Dear colleague,

The dipole--quadrupole function describes the T-shaped complex of HCl with acetylene under the assumption that the separation is so large that each molecule may be represented by its lowest non-vanishing moment. I show below where this assumption enters, derive the first term that appears without it, and evaluate that term for a point-charge model of the pair with assumed parameters. In the model the correction is larger than the leading term, and it reverses the order in energy of the T-shaped and linear arrangements at equal separation.

\paragraph{Premises and conventions.}
Molecule A is a rigid set of point charges $q_i$ at the positions $\mathbf A+s_i\mathbf a$, and molecule B a rigid set $q'_j$ at $\mathbf B+t_j\mathbf b$, where $\mathbf a$ and $\mathbf b$ are unit vectors along the two axes. The molecules are in vacuum, and by their energy I mean the Coulomb energy between the two sets. With $\mathbf R=\mathbf B-\mathbf A$ and $k=1/(4\pi\varepsilon_0)$ it is
\begin{equation}
U=k\sum_{i,j}\frac{q_i q'_j}{|\mathbf R+t_j\mathbf b-s_i\mathbf a|}.
\label{eq:coulomb}
\end{equation}
Both polar angles, $\theta_A$ and $\theta_B$, are measured from $\mathbf R$, and $\varphi$ is the difference of the azimuths about $\mathbf R$. I abbreviate
\begin{equation}
c_A=\cos\theta_A,\qquad c_B=\cos\theta_B,\qquad
w=\mathbf a\cdot\mathbf b=c_Ac_B+\sin\theta_A\sin\theta_B\cos\varphi .
\end{equation}
The moments are $M^A_l=\sum_i q_is_i^l$ and $M^B_m=\sum_j q'_jt_j^m$. For ranks 0 to 4 they are called $q$, $\mu$, $\Theta$, $\Omega$ and $\Phi$: charge, dipole, quadrupole, octopole and hexadecapole. Thus $\Theta$ follows the convention $\Theta=\sum q\,(3z^2-r^2)/2$, with $z$ along the molecular axis.

\paragraph{The three functions.}
Taylor expansion of Eq.~\eqref{eq:coulomb} in $s_i$ and $t_j$ gives $U=\sum_{l,m}U_{lm}$, with
\begin{equation}
U_{lm}=k\,\frac{M^A_lM^B_m}{l!\,m!}\,(-\mathbf a\cdot\nabla)^l(\mathbf b\cdot\nabla)^m\frac1R
=k\,\frac{M^A_lM^B_m}{R^{l+m+1}}\,f_{lm}.
\label{eq:series}
\end{equation}
The gradient acts on $\mathbf R$, and the second form defines the angular functions $f_{lm}$. Collected by powers of $1/R$, this is the Legendre series in $|t_j\mathbf b-s_i\mathbf a|/R$, so it converges for every orientation if $R>\max|s_i|+\max|t_j|$.

The generating function of the Legendre polynomials gives $f_{0m}=(-1)^mP_m(c_B)$. Each further rank on A takes one more derivative. Since $\mathbf a\cdot\nabla R=c_A$, $\mathbf a\cdot\nabla c_A=(1-c_A^2)/R$ and $\mathbf a\cdot\nabla c_B=(w-c_Ac_B)/R$, while $w$ does not depend on $\mathbf R$,
\begin{equation}
(l+1)f_{l+1,m}=(l+m+1)\,c_Af_{lm}-(1-c_A^2)\frac{\partial f_{lm}}{\partial c_A}-(w-c_Ac_B)\frac{\partial f_{lm}}{\partial c_B}.
\label{eq:rec}
\end{equation}
Applied to $f_{02}=(3c_B^2-1)/2$, this yields
\begin{equation}
f_{12}=\tfrac32\left(5c_Ac_B^2-c_A-2wc_B\right).
\label{eq:f12}
\end{equation}
Written out in the angles, the charge--dipole, charge--quadrupole and dipole--quadrupole energies are therefore
\begin{equation}
\begin{aligned}
U_{01}&=-k\,\frac{q_A\mu_B\cos\theta_B}{R^2},\qquad
U_{02}=k\,\frac{q_A\Theta_B\,(3\cos^2\theta_B-1)}{2R^3},\\
U_{12}&=k\,\frac{3\mu_A\Theta_B}{2R^4}\left[\cos\theta_A(3\cos^2\theta_B-1)-2\sin\theta_A\sin\theta_B\cos\theta_B\cos\varphi\right].
\end{aligned}
\label{eq:three}
\end{equation}

\paragraph{Where the assumption enters.}
Each of these expressions is one term of a convergent series. The assumption enters when that term is taken for the whole energy. Let A, which stands for HCl, be neutral with $\mu_A>0$. Let B, which stands for acetylene, be neutral and symmetric about $\mathbf B$, with $\Theta_B>0$. Then every term with $l=0$, with $m=0$ or with odd $m$ vanishes, the two charge functions among them. The series begins with $U_{12}$, and the assumption amounts to setting $U=U_{12}$.

To see what this predicts, introduce the energy scale $E_0=k\mu_A\Theta_B/R^4$ and turn A to its best orientation at fixed $R$ and $\theta_B$. The bracket in Eq.~\eqref{eq:three} is the scalar product of $\mathbf a$ with a vector whose components are $3c_B^2-1$ along $\mathbf R$ and $-2c_B\sin\theta_B$ across it. Its least value is minus the length of that vector, so
\begin{equation}
\min_{\mathbf a}U_{12}=-\tfrac32E_0\sqrt{1-2c_B^2+5c_B^4}.
\end{equation}
This has minima at $c_B=0$ and $c_B^2=1$, separated by a ridge at $c_B^2=1/5$. The first is the T shape, $\theta_A=0$ and $\theta_B=\pi/2$, in which the positive end of the dipole points at the middle of B; its energy is $-\tfrac32E_0$. The second is the linear shape L, $\theta_A=\pi$ and $\theta_B=0$, in which the negative end faces an end of B; its energy is $-3E_0$. At equal $R$, the dipole--quadrupole function by itself binds L twice as strongly as T.

\paragraph{The first correction.}
At order $R^{-5}$ we need $l+m=4$, and the conditions above leave the single term $U_{22}$, the interaction of the two quadrupoles. Inserting Eq.~\eqref{eq:f12} into Eq.~\eqref{eq:rec} gives
\begin{equation}
2f_{22}=4c_Af_{12}-\tfrac32(1-c_A^2)(5c_B^2-1)-3(w-c_Ac_B)(5c_Ac_B-w),
\end{equation}
and collecting terms,
\begin{equation}
f_{22}=\tfrac34\left(1-5c_A^2-5c_B^2+35c_A^2c_B^2-20wc_Ac_B+2w^2\right).
\end{equation}
The corrected energy is
\begin{equation}
U=E_0\,(f_{12}+x f_{22})+O(R^{-6}),\qquad x=\frac{\Theta_A}{\mu_AR}.
\label{eq:corr}
\end{equation}
The assumption thus requires $|x|\ll1$. Convergence of the series does not ensure this: the contributions to $\mu_A$ can cancel while those to $\Theta_A$ add, so the length $\Theta_A/\mu_A$ is not bounded by the length of the molecule.

For T we have $(c_A,c_B,w)=(1,0,0)$ and $f_{22}=-3$; for L we have $(-1,1,-1)$ and $f_{22}=6$. Through order $R^{-5}$,
\begin{equation}
U_{\mathrm T}=-\tfrac32E_0\,(1+2x),\qquad U_{\mathrm L}=-3E_0\,(1-2x).
\label{eq:TL}
\end{equation}
A positive $\Theta_A$ lowers T and raises L. The two cross at $x=1/6$, and for $x>1/2$ the energy of L is positive.

The correction also produces a bent shape. With B held along $\mathbf R$, so that $c_B=1$ and $w=c_A$, Eq.~\eqref{eq:corr} becomes $U/E_0=3c_A+3x(3c_A^2-1)$. For $x>1/6$ its minimum leaves the line and moves to $c_A=-1/(6x)$, where $U/E_0=-3x-1/(4x)$. In that same range $1/(4x)<3/2$, so this bent arrangement lies above T.

The value of $x$ depends on the point chosen as the centre of A. Moving that point by $\delta$ along $\mathbf a$ leaves $\mu_A$ unchanged, because A is neutral, and turns $\Theta_A$ into $\Theta_A-2\mu_A\delta$. In the T shape it also turns $R$ into $R-\delta$. The leading term then changes by $-6E_0\delta/R$ and the correction by $+6E_0\delta/R$, so their sum is unchanged through order $R^{-5}$. A quoted size of the correction, like a comparison of two shapes at equal $R$, therefore belongs to a stated origin.

\paragraph{The effect on bending.}
Near T, let $\alpha=\theta_A\cos\varphi$ be the tilt of A in the plane of the complex, $\gamma=\theta_A\sin\varphi$ its tilt out of that plane, and $\beta=\theta_B-\pi/2$ the tilt of B. To second order $c_A=1-(\alpha^2+\gamma^2)/2$, $c_B=-\beta$ and $w=\alpha-\beta$, and Eq.~\eqref{eq:corr} gives
\begin{equation}
U-U_{\mathrm T}=\tfrac34E_0\left[(1+7x)\alpha^2+(1+5x)\gamma^2+(6+12x)\beta^2+(4+16x)\alpha\beta\right].
\end{equation}
The determinant of the $\alpha,\beta$ block in the bracket is $(1+7x)(6+12x)-(2+8x)^2=2(1+x)(1+10x)$. For $x\ge0$ it is positive, as are the diagonal coefficients, so T remains a local minimum at fixed $R$. With B held fixed, the second derivatives of the energy with respect to the two tilts of A are
\begin{equation}
K_{\mathrm{in}}=\tfrac32E_0\,(1+7x),\qquad K_{\mathrm{out}}=\tfrac32E_0\,(1+5x).
\label{eq:K}
\end{equation}
The leading term makes these stiffnesses equal, and the correction separates them by $3xE_0$. If A swings about the fixed point $\mathbf A$ under the Coulomb torque alone, its moment of inertia is the same in both directions, and the two harmonic frequencies have the ratio $\sqrt{K_{\mathrm{in}}/K_{\mathrm{out}}}$.

\paragraph{Two checks on what is left out.}
The first check is the next order of the series. When A lies along $\mathbf R$, with $c_A=\sigma=\pm1$, its charge $q_i$ is at the distance $R-\sigma s_i$ from $\mathbf B$. The binomial series for $(R-\sigma s_i)^{-m-1}$ then gives
\begin{equation}
f_{lm}=\sigma^l(-1)^m\binom{l+m}{l}P_m(c_B).
\end{equation}
At order $R^{-6}$ the surviving terms are $U_{32}$ and $U_{14}$. With $P_2(0)=-1/2$, $P_4(0)=3/8$ and $P_m(1)=1$, their sums are
\begin{equation}
U^{(6)}_{\mathrm T}=\frac{k}{R^6}\left(-5\,\Omega_A\Theta_B+\tfrac{15}{8}\mu_A\Phi_B\right),\qquad
U^{(6)}_{\mathrm L}=-\frac{k}{R^6}\left(10\,\Omega_A\Theta_B+5\mu_A\Phi_B\right).
\label{eq:six}
\end{equation}

The second check is the unexpanded sum, Eq.~\eqref{eq:coulomb}. At $\theta_B=\pi/2$ the squared distance between two charges is $R^2+s_i^2+t_j^2-2Rs_i\cos\theta_A-2s_it_j\sin\theta_A\cos\varphi$. Differentiating the sum twice at $\theta_A=0$ gives the stiffness
\begin{equation}
K(\varphi)=k\sum_{i,j}q_iq'_j\left(\frac{3s_i^2t_j^2\cos^2\varphi}{D_{ij}^5}-\frac{Rs_i}{D_{ij}^3}\right),\qquad D_{ij}^2=(R-s_i)^2+t_j^2,
\label{eq:Kfull}
\end{equation}
with $K_{\mathrm{in}}=K(0)$ and $K_{\mathrm{out}}=K(\pi/2)$.

\paragraph{The size of the correction.}
All charges and lengths in this paragraph are assumed, and the results are those of the model. For HCl I take the chlorine site as origin and place $+0.35\,e$ on a hydrogen site at $s=1.3$~\AA, $+0.2\,e$ on an auxiliary site at $s=-1.0$~\AA, and the balancing charge $-0.55\,e$ at the origin; $e$ is the elementary charge. For acetylene I place $+0.25\,e$ on each of two hydrogen sites at $t=\pm1.7$~\AA\ and $-0.25\,e$ on each of two carbon sites at $t=\pm0.6$~\AA. The assumed separation is $R=4.0$~\AA, which exceeds the 3.0~\AA\ required by the convergence condition.

The moments of A are then $\mu_A=0.255\,e$\,\AA\ (that is, 1.22~D), $\Theta_A=0.791\,e$\,\AA$^2$ and $\Omega_A=0.569\,e$\,\AA$^3$. Those of B are $\Theta_B=1.265\,e$\,\AA$^2$ and $\Phi_B=4.11\,e$\,\AA$^4$. They give $E_0=18.1$~meV and $x=0.776$, which is beyond both thresholds, $1/6$ and $1/2$. Equations \eqref{eq:TL}, \eqref{eq:six} and \eqref{eq:coulomb} yield the following energies in meV.

\begin{center}
\begin{tabular}{lrr}
\hline
 & T & L\\
\hline
Dipole--quadrupole term, $R^{-4}$ & $-27.2$ & $-54.4$\\
First correction, $R^{-5}$ & $-42.2$ & $84.5$\\
Sum of these two & $-69.5$ & $30.0$\\
Next term, $R^{-6}$ & $-5.7$ & $-43.7$\\
Unexpanded Coulomb sum & $-66.6$ & $59.9$\\
\hline
\end{tabular}
\end{center}

In the T shape the correction is $2x=1.55$ times the leading term. It would fall to a tenth of that term at $R=20\,\Theta_A/\mu_A=62$~\AA. No choice of origin between the charges of A removes it, because the required shift, $\delta=\Theta_A/(2\mu_A)=1.55$~\AA, lies beyond the hydrogen site.

The leading term supplies 41\,\% of the Coulomb energy of T, whereas the corrected value overshoots its magnitude by 4.2\,\%. Part of this agreement comes from cancellation: the $R^{-6}$ term is $-5.7$~meV and all later terms together are $+8.5$~meV. Of the two checks, the $R^{-6}$ term thus gives the more cautious uncertainty, 8.6\,\% of the Coulomb energy.

For L the leading term has the wrong sign. The correction restores the sign of the unexpanded sum, but the $R^{-6}$ term is larger in magnitude than the corrected energy, so two terms do not fix the value for L at this separation. The reversal of order is confirmed by the unexpanded sums, which put T below L by 127~meV, where the leading term puts it above L by 27.2~meV.

The separation $R$ is varied in the figure, with the charges and their sites held fixed, and the energies of T and L are plotted in units of $E_0=k\mu_A\Theta_B/R^4$, so that the leading term gives the constants $-\tfrac32$ and $-3$. With the first correction T lies below L out to $R=6\,\Theta_A/\mu_A=19$~\AA, where $x=1/6$, and the unexpanded sums cross at a slightly smaller separation. Only beyond the crossing does the dipole--quadrupole function give the right order of the two shapes.

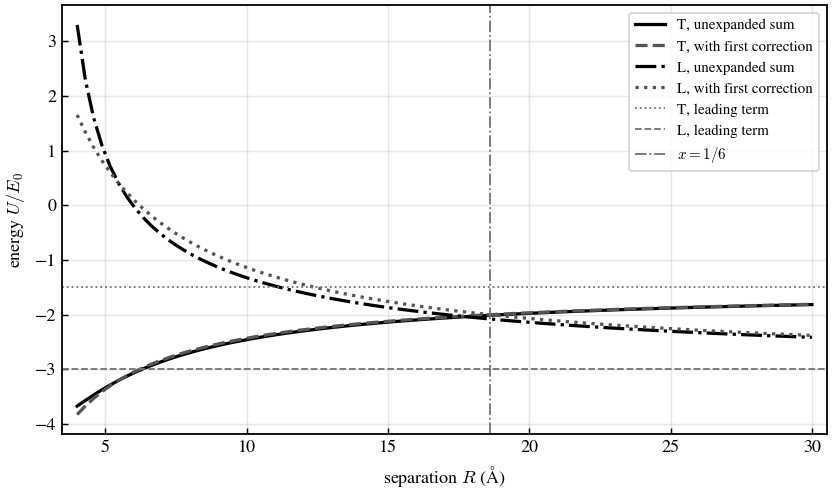

The stiffnesses follow from Eqs.~\eqref{eq:K} and \eqref{eq:Kfull}, here in meV/rad$^2$.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $K_{\mathrm{in}}$ & $K_{\mathrm{out}}$ & Frequency ratio\\
\hline
Dipole--quadrupole term & 27.2 & 27.2 & 1\\
With first correction & 175 & 133 & 1.15\\
Unexpanded Coulomb sum & 296 & 210 & 1.19\\
\hline
\end{tabular}
\end{center}

If you analyse the T-shaped model with acetylene held fixed and use the dipole--quadrupole function alone, you will therefore obtain less than half of its Coulomb binding energy, less than a quarter of either stiffness, and no splitting of the two bends of HCl. Adding the one term $E_0xf_{22}$ brings both stiffnesses to within 41\,\% of the unexpanded values and makes the in-plane bend the stiffer one, as it is in the unexpanded sum.

With best regards